Dear colleague,

A silicon plug in a nitride mask takes up what the gas delivers to its own mouth and, in addition, what diffuses to it over the nitride. For one isolated circular window, the two contributions add up to a closed formula for the growth rate. I derive it here from the premises, then draw the consequences for the window radius and for finding the diffusion length from a growth rate.

\section*{Premises and conventions}

The window has radius $a$, and $r$ is the distance from its axis. The model rests on six premises.
\begin{enumerate}
\item The gas supplies growth species at the same rate $F$ per unit area and time to the nitride, to the mouth of the window and to an unmasked silicon surface.
\item On the nitride the species diffuse as independent adatoms with a constant diffusion coefficient $D$. Each desorbs with probability $1/\tau$ per unit time. No nuclei form there.
\item The nitride extends over all $r>a$ without another window, and the adatom density $n(r)$, a number per unit area, stays bounded.
\item The edge absorbs perfectly: $n(a)=0$.
\item Everything that enters the mouth, from the gas or over the edge, is built into the plug, whose cross-section is $\pi a^2$ at every depth. On unmasked silicon the whole supply is built in as well.
\item The density on the nitride is stationary.
\end{enumerate}
Each incorporated particle adds a volume $\Omega$ of silicon. The unmasked surface therefore grows at $G_0=\Omega F$. By $G$ I mean the growth rate of the plug averaged over its cross-section, that is, the added volume per unit time divided by $\pi a^2$.

\section*{The balance on the nitride}

The outward diffusion current per unit length is $J=-D\,dn/dr$. In a ring between $r$ and $r+dr$ the net outflow equals supply minus desorption:
\begin{equation}
\frac{d}{dr}\left(2\pi r J\right)=2\pi r\left(F-\frac{n}{\tau}\right).
\label{ring}
\end{equation}
Inserting $J$ and dividing by $2\pi r$ gives
\begin{equation}
\frac{D}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)-\frac{n}{\tau}+F=0 .
\label{balance}
\end{equation}
A uniform density solves this equation if $n=F\tau$. I measure the departure from that value by $u$, and lengths by the diffusion length $L$:
\begin{equation}
n=F\tau\,(1-u),\qquad L=\sqrt{D\tau},\qquad x=\frac{r}{L}.
\end{equation}
Equation (\ref{balance}) then becomes
\begin{equation}
\frac{d^2u}{dx^2}+\frac{1}{x}\frac{du}{dx}-u=0 ,
\label{bessel}
\end{equation}
the modified Bessel equation of order zero.

\section*{The bounded solution}

One solution of (\ref{bessel}) is
\begin{equation}
K_0(x)=\int_0^\infty e^{-x\cosh t}\,dt .
\label{K0}
\end{equation}
To verify this, differentiate under the integral, which the rapid decay of the integrand permits for $x>0$. With $\cosh^2t-1=\sinh^2t$ the left side of (\ref{bessel}) is
\begin{equation}
\int_0^\infty\left(\sinh^2t-\frac{\cosh t}{x}\right)e^{-x\cosh t}\,dt
=\left[-\frac{\sinh t}{x}\,e^{-x\cosh t}\right]_0^\infty=0 .
\end{equation}
The first derivative defines the companion function
\begin{equation}
K_1(x)=-\frac{dK_0}{dx}=\int_0^\infty\cosh t\;e^{-x\cosh t}\,dt .
\label{K1}
\end{equation}
Both functions are positive. For $x\ge1$ we have $(x-1)\cosh t\ge x-1$, so that
\begin{equation}
K_\nu(x)\le e^{-(x-1)}K_\nu(1),\qquad \nu=0,1 .
\label{decay}
\end{equation}
Both therefore vanish at least exponentially at large $x$.

A second solution is the series
\begin{equation}
I_0(x)=\sum_{k=0}^{\infty}\frac{(x^2/4)^k}{(k!)^2},
\end{equation}
which grows without bound. Since (\ref{bessel}) is linear and of second order, its general solution is $A K_0(x)+B I_0(x)$. Boundedness requires $B=0$. The edge condition $n(a)=0$ means $u=1$ at $r=a$, which gives $A=1/K_0(a/L)$. Hence
\begin{equation}
n(r)=F\tau\left[1-\frac{K_0(r/L)}{K_0(a/L)}\right],\qquad r\ge a .
\label{density}
\end{equation}

\section*{From the edge current to the growth rate}

The current into the window, per unit length of edge, is $-J(a)=D\,n'(a)$. By (\ref{K1}) and (\ref{density}),
\begin{equation}
D\,n'(a)=\frac{DF\tau}{L}\,\frac{K_1(a/L)}{K_0(a/L)}
=FL\,\frac{K_1(a/L)}{K_0(a/L)} ,
\label{edge}
\end{equation}
where $D\tau=L^2$ was used. The edge has length $2\pi a$, and the mouth receives $\pi a^2F$ directly. The total intake per unit time is
\begin{equation}
Q=\pi a^2F+2\pi a\,FL\,\frac{K_1(a/L)}{K_0(a/L)} .
\end{equation}
With $G=\Omega Q/(\pi a^2)$ and $G_0=\Omega F$ we obtain
\begin{equation}
\boxed{\;\frac{G}{G_0}=1+\frac{2L}{a}\,\frac{K_1(a/L)}{K_0(a/L)}\;}
\label{result}
\end{equation}

The same intake follows without evaluating the gradient at the edge. What the nitride receives and does not desorb must enter the window. By (\ref{density}) this excess is $F-n/\tau=F K_0(r/L)/K_0(a/L)$ per unit area. Equation (\ref{bessel}), multiplied by $x$, reads $(xK_0')'=xK_0$. Together with (\ref{K1}) and (\ref{decay}) this yields
\begin{equation}
\int_{a/L}^{\infty}xK_0(x)\,dx=\frac{a}{L}\,K_1\!\left(\frac{a}{L}\right).
\end{equation}
The integrated excess is therefore
\begin{equation}
\int_a^\infty F\,\frac{K_0(r/L)}{K_0(a/L)}\,2\pi r\,dr
=2\pi aFL\,\frac{K_1(a/L)}{K_0(a/L)} ,
\end{equation}
in agreement with the edge current.

\section*{How the enhancement depends on radius}

Write $x=a/L$ from here on, and $q(x)=K_1(x)/K_0(x)$. Equations (\ref{K0}) and (\ref{K1}) show that $q$ is the mean of $\cosh t$ with the positive weight $e^{-x\cosh t}$:
\begin{equation}
q=\langle\cosh t\rangle>1,\qquad
\frac{dq}{dx}=-\left(\langle\cosh^2t\rangle-\langle\cosh t\rangle^2\right)<0 .
\label{variance}
\end{equation}
The inequality $q>1$ says that each unit length of the circular edge collects more than $FL$. This is the value for a straight edge: there the density is $F\tau(1-e^{-y/L})$ at distance $y$, and its current at the edge is $DF\tau/L=FL$.

The negative derivative says that $G/G_0=1+2q/x$ falls strictly as $x$ rises. At fixed $L$, a smaller window grows faster. At fixed $a$, a longer diffusion length raises the rate. Moreover, $2q/x>2/x$ diverges as $x\to0$, while for $x>1$ the bound $2q/x<2q(1)/x$ tends to zero as $x\to\infty$. The ratio $G/G_0$ thus runs continuously through every value above one, and takes each of them once. Under the premises, one measured ratio on a window of known radius determines $L$.

\subsection*{Wide windows}

At large $x$, $K_0$ and $K_1$ share the leading factor $\sqrt{\pi/(2x)}\,e^{-x}$, multiplied by asymptotic series in $1/x$. Their ratio therefore has such a series too, $q=1+c_1/x+c_2/x^2+\dots$ The coefficients follow from an equation for $q$ itself. Equation (\ref{bessel}) with $K_0'=-K_1$ gives $K_1'=-K_0-K_1/x$, hence
\begin{equation}
\frac{dq}{dx}=q^2-1-\frac{q}{x} .
\label{riccati}
\end{equation}
The terms in $1/x$ require $2c_1-1=0$. Those in $1/x^2$ require $-c_1=2c_2+c_1^2-c_1$. So $c_1=1/2$, $c_2=-1/8$, and
\begin{equation}
\frac{G}{G_0}=\left(1+\frac{L}{a}\right)^2-\frac{L^3}{4a^3}
+O\!\left(\frac{L^4}{a^4}\right),\qquad \frac{a}{L}\to\infty .
\label{wide}
\end{equation}
Through second order in $L/a$, the plug takes up the full supply of a disc of radius $a+L$.

The two curves merge toward wide windows and separate toward narrow ones, where the disc estimate lies too high. They show $G/G_0$ from (\ref{result}) and the estimate $(1+L/a)^2$ as functions of $a/L$, the only parameter that enters.

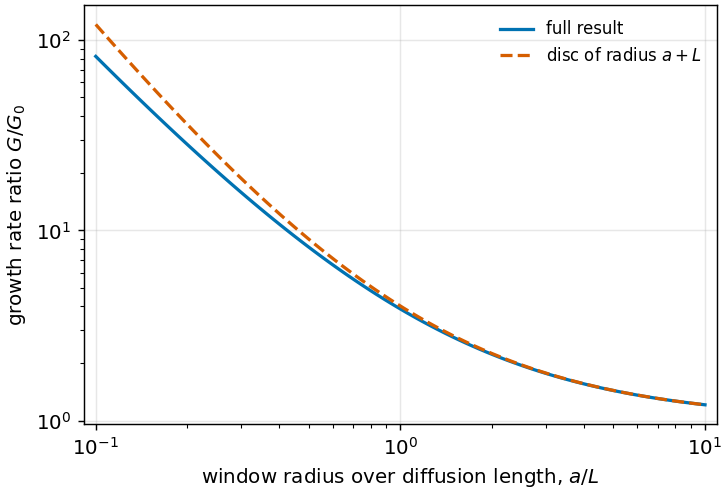

\subsection*{Narrow windows}

For $x\to0$ the standard expansions are $K_0(x)=\ln(2/x)-\gamma+O(x^2\ln x)$ and $xK_1(x)\to1$, where $\gamma$ is Euler's constant. They give
\begin{equation}
\frac{G}{G_0}\sim\frac{2L^2}{a^2\left[\ln(2L/a)-\gamma\right]},\qquad \frac{a}{L}\to0 .
\label{narrow}
\end{equation}
Multiplied by $\pi a^2F$, this is an intake $2\pi L^2F/[\ln(2L/a)-\gamma]$, which tends to zero with $a$. The rate per unit area diverges although the total intake vanishes.

\section*{A silicon contact plug in nitride}

Take a plug of radius $a=30$~nm and an assumed diffusion length $L=30$~nm on the nitride. The results below are those of this model system. The argument of the Bessel functions is $a/L=1.00$, and
\begin{equation}
\frac{K_1(a/L)}{K_0(a/L)}=1.430,\qquad
\frac{G}{G_0}=1+\frac{2L}{a}\,\frac{K_1(a/L)}{K_0(a/L)}=3.859 .
\end{equation}
The fraction of the plug's material that has crossed the nitride is $1-G_0/G=0.741$.

The intake can also be expressed as a capture radius $R_c$, the radius of the disc whose full supply equals $Q$. From $\pi R_c^2F=Q$,
\begin{equation}
R_c=a\sqrt{\frac{G}{G_0}}=58.9\ \mathrm{nm},
\end{equation}
which is smaller than $a+L=60.0$~nm.

Let the unmasked surface grow at a prescribed $G_0=0.1$~nm/s, and let the plug be $d=60$~nm deep. The plug then grows at a mean rate $G=0.386$~nm/s. The volume $\pi a^2d$ is filled after
\begin{equation}
t=\frac{d}{G}=155\ \mathrm{s},
\end{equation}
whereas an unmasked layer of the same thickness takes $d/G_0=600$~s.

With best wishes